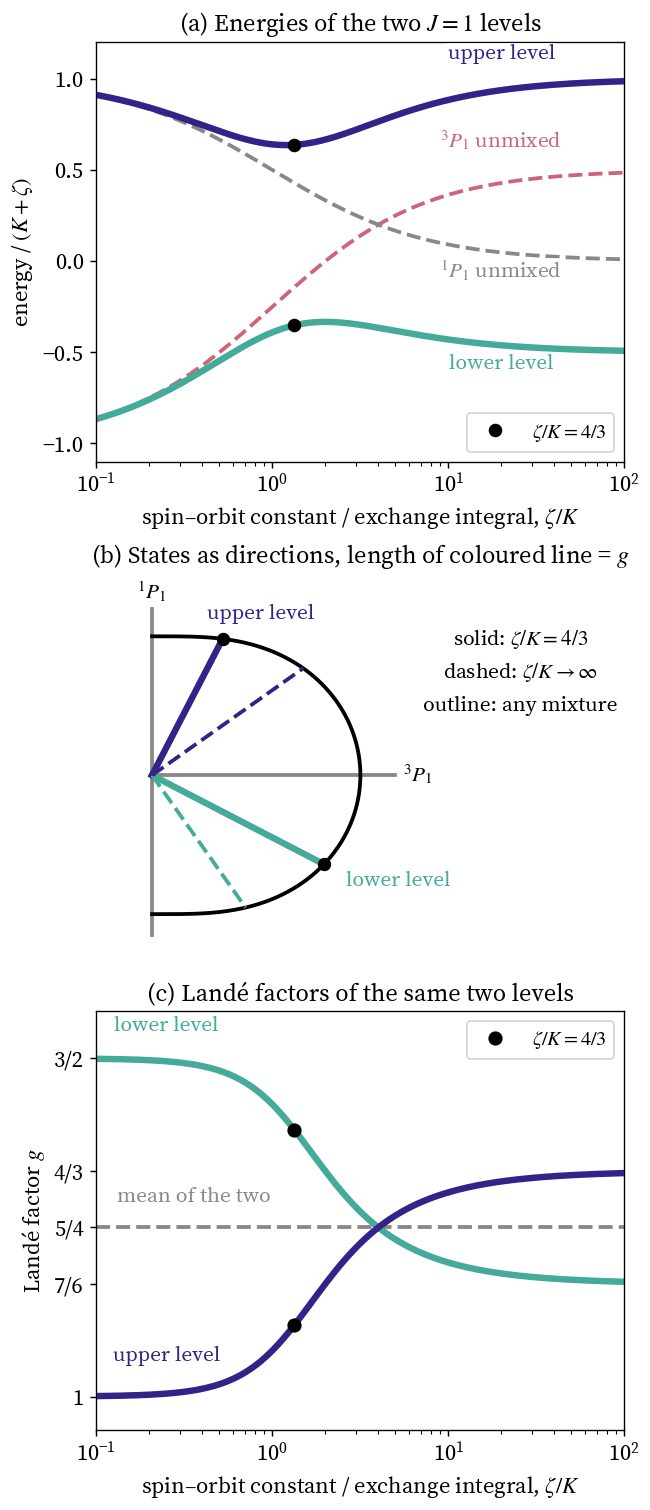

I'll take your question to be: "I have Landé factors for the two $J=1$ levels of a $p^5s$ configuration. Are they jj-coupled, and what are the parameters?" As a practice case, suppose the factors are 4/3 and 7/6, exactly the jj values. You need one more fact before you can decide: which factor belongs to the lower level.

**Panel (a): name the levels by energy.** The model has one configuration and two parameters, the $s$–$p$ exchange integral $K$ and the spin–orbit constant $\zeta$ of the $p$ shell. The dashed energies cross, but the solid ones never do. "Lower" and "upper" are therefore safe labels at every $\zeta/K$, even where "singlet" and "triplet" are not.

**Panel (b): turn composition into $g$.** Each state is a direction, and its angle from the horizontal axis gives its $^3P_1$ weight, $w=\cos^2\theta$. The length of the line is

$$g = 1+\frac{w}{2}.$$

The two levels are orthogonal, so their weights $w$ add to 1 and their lengths to 5/2, however the pair is turned.

The outline is also symmetric about the horizontal axis: $g$ is blind to the relative sign of the two amplitudes. Reflect the dashed dark-blue line, the upper level in the jj limit, downwards through that axis. It lands between the solid and the dashed teal lines. As $\zeta/K$ grows from 4/3 to infinity, the lower level has to turn through that direction, and there it has $g=4/3$. The "jj pair" of factors thus occurs a second time, at finite $\zeta/K$, with its owners exchanged.

**Panel (c): find the coupling.** Start at the 4/3 tick and go across.

- If 4/3 belongs to the **upper** level, you only approach it at the far right. That is jj coupling. The curve is so flat there that a measured factor gives little more than a lower bound on $\zeta/K$.
- If 4/3 belongs to the **lower** level, you hit the teal curve on its steep part. Drop to the axis and call the reading $x=\zeta/K$. This is intermediate coupling, and the lower level is still mostly triplet: $w=2(4/3-1)=2/3$.

**Back to (a): get energies.** At your $x$, measure the vertical gap $\gamma$ between the solid curves. With the measured separation $\Delta E$ of the two levels,

$$K=\frac{\Delta E}{\gamma\,(1+x)},\qquad \zeta=xK.$$

To check your reading of $x$, see whether it falls at the maximum of the teal curve in (a). Your $\zeta$ should then come out close to $\tfrac23\Delta E$.

Now do the same for the jj case. At the right edge $\gamma\approx1.5$ and $K+\zeta\approx\zeta$, so again $\zeta\approx\tfrac23\Delta E$. The two solutions share the same factors, the same separation and the same $\zeta$; they differ in $K$. An independent value of $\zeta$, say from the ion core, would not separate them. The energy order of the factors does.

**When to stop fitting.** Before any of this, average your two factors and compare with the grey line in (c). It is drawn for a spin factor $g_s=2$; the free-electron value moves it only to about 1.2506. If your mean misses it by more than the experimental uncertainty, no choice of $K$ and $\zeta$ will repair the fit. Check the level assignments and whether the field was weak enough, then consider mixing with other configurations.

If the mean agrees, go on to $x$, but treat it as a result within this one-configuration model. Some kinds of configuration mixing leave the sum unchanged, so agreement alone doesn't rule them out.

So the order of work is: mean first, then which level owns which factor, then $\zeta/K$, and the energy scale last.